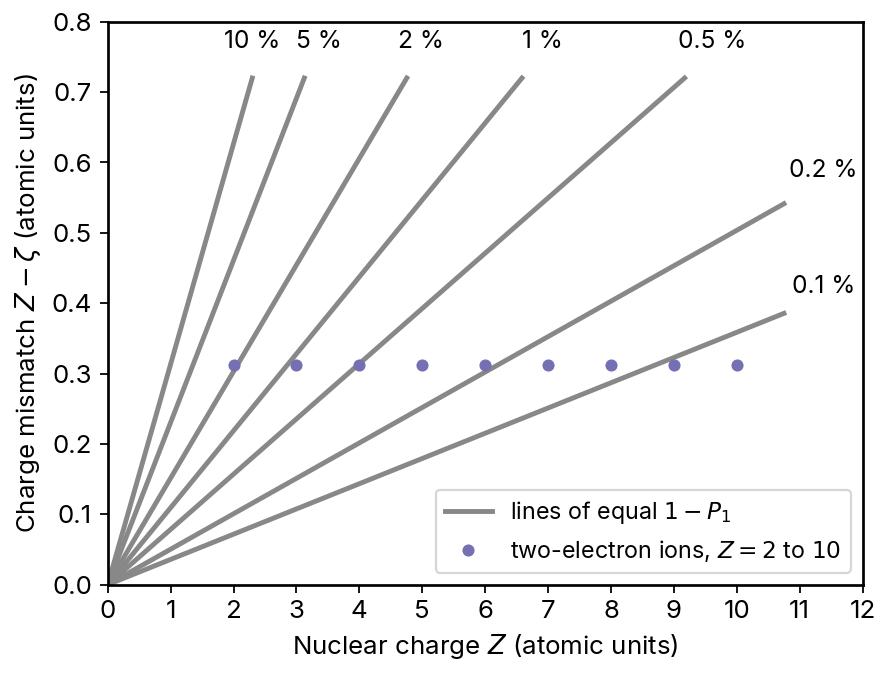

The graph has nuclear charge $Z$ along the bottom, from 0 to 12, and charge mismatch $Z-\zeta$ up the side, from 0 to 0.8, both in atomic units. Seven straight grey lines fan out from the origin. Each carries a percentage at its outer end, and the steeper the line, the larger the percentage.

The five steepest lines stop at a height of 0.72. From left to right they are marked 10 %, 5 %, 2 %, 1 % and 0.5 %, and they end near $Z=2.3$, 3.1, 4.8, 6.6 and 9.2. The two shallowest, 0.2 % and 0.1 %, run to the right as far as $Z\approx10.8$, where their heights are about 0.54 and 0.39.

Across the fan lies a level row of nine blue-violet dots, one for each whole $Z$ from 2 to 10, all at a height of about 0.31. The first dot, helium, sits just above the 2 % line. The dot at $Z=3$ is slightly below the 1 % line, the one at $Z=4$ is practically on the 0.5 % line, and the one at $Z=9$ is slightly below the 0.1 % line.

**What the percentages mean**

Each dot is an atom or ion with two electrons. Light knocks one out at high speed. The other had been in a 1s orbital $e^{-\zeta r}$, where $\zeta$ is the nuclear charge it effectively felt behind its partner's screening. Now it suddenly faces the full charge $Z$. $P_1$ is the probability that it ends in the 1s state of the new ion, so $1-P_1$ is the chance that it is excited or ejected instead.

**Why the lines are straight**

Multiply $Z$ and $\zeta$ by the same factor. Both orbitals shrink in the same proportion, and their overlap, which fixes $P_1$, stays the same. Only the ratio of mismatch to charge matters, and a fixed ratio is a straight line through the origin. For small mismatches,

$$1-P_1\simeq 3\left(\frac{Z-\zeta}{Z+\zeta}\right)^2 .$$

The square shows in the spacing of the fan. At any given $Z$, the 1 % line is only about three times as high as the 0.1 % line, although its probability is ten times as large.

**Why the dots cross the lines**

In this model, the exponent that gives the lowest energy is $\zeta=Z-5/16$, so the mismatch is the same for every ion. Moving right along the row, a constant mismatch is compared with a growing charge, and the probability falls roughly as $1/Z^2$. From $Z=3$ to $Z=9$ the charge triples, and the dots go from just under 1 % to just under 0.1 %.

The dots inherit the model's simple orbital, in which the electrons don't respond to each other's positions. For helium, a calculation that includes this correlation gives $1-P_1\approx7\,\%$, over three times the value at the first dot.

**A new case**

The lines apply whenever a 1s electron suddenly finds a different nuclear charge. Take a fluorine-20 nucleus with a single electron. Beta decay turns it into neon, so the charge jumps from 9 to 10 while the orbital still has $\zeta=9$. The point to look up is $Z=10$ with mismatch 1, which is above the top of the graph. But only the ratio counts, so halve both numbers and use $Z=5$ with mismatch 0.5. There the 1 % line has a height of about 0.55 and the 0.5 % line about 0.39. The point lies between them, nearer the 1 % line. The formula agrees: $3\,(1/19)^2\approx0.0083$, or about 0.8 %.

Now try a tritium atom, whose nuclear charge jumps from 1 to 2 when it decays. Scale its point down until it fits on the graph, and compare it with the steepest line. Is the electron's chance of missing the new 1s state above or below 10 %?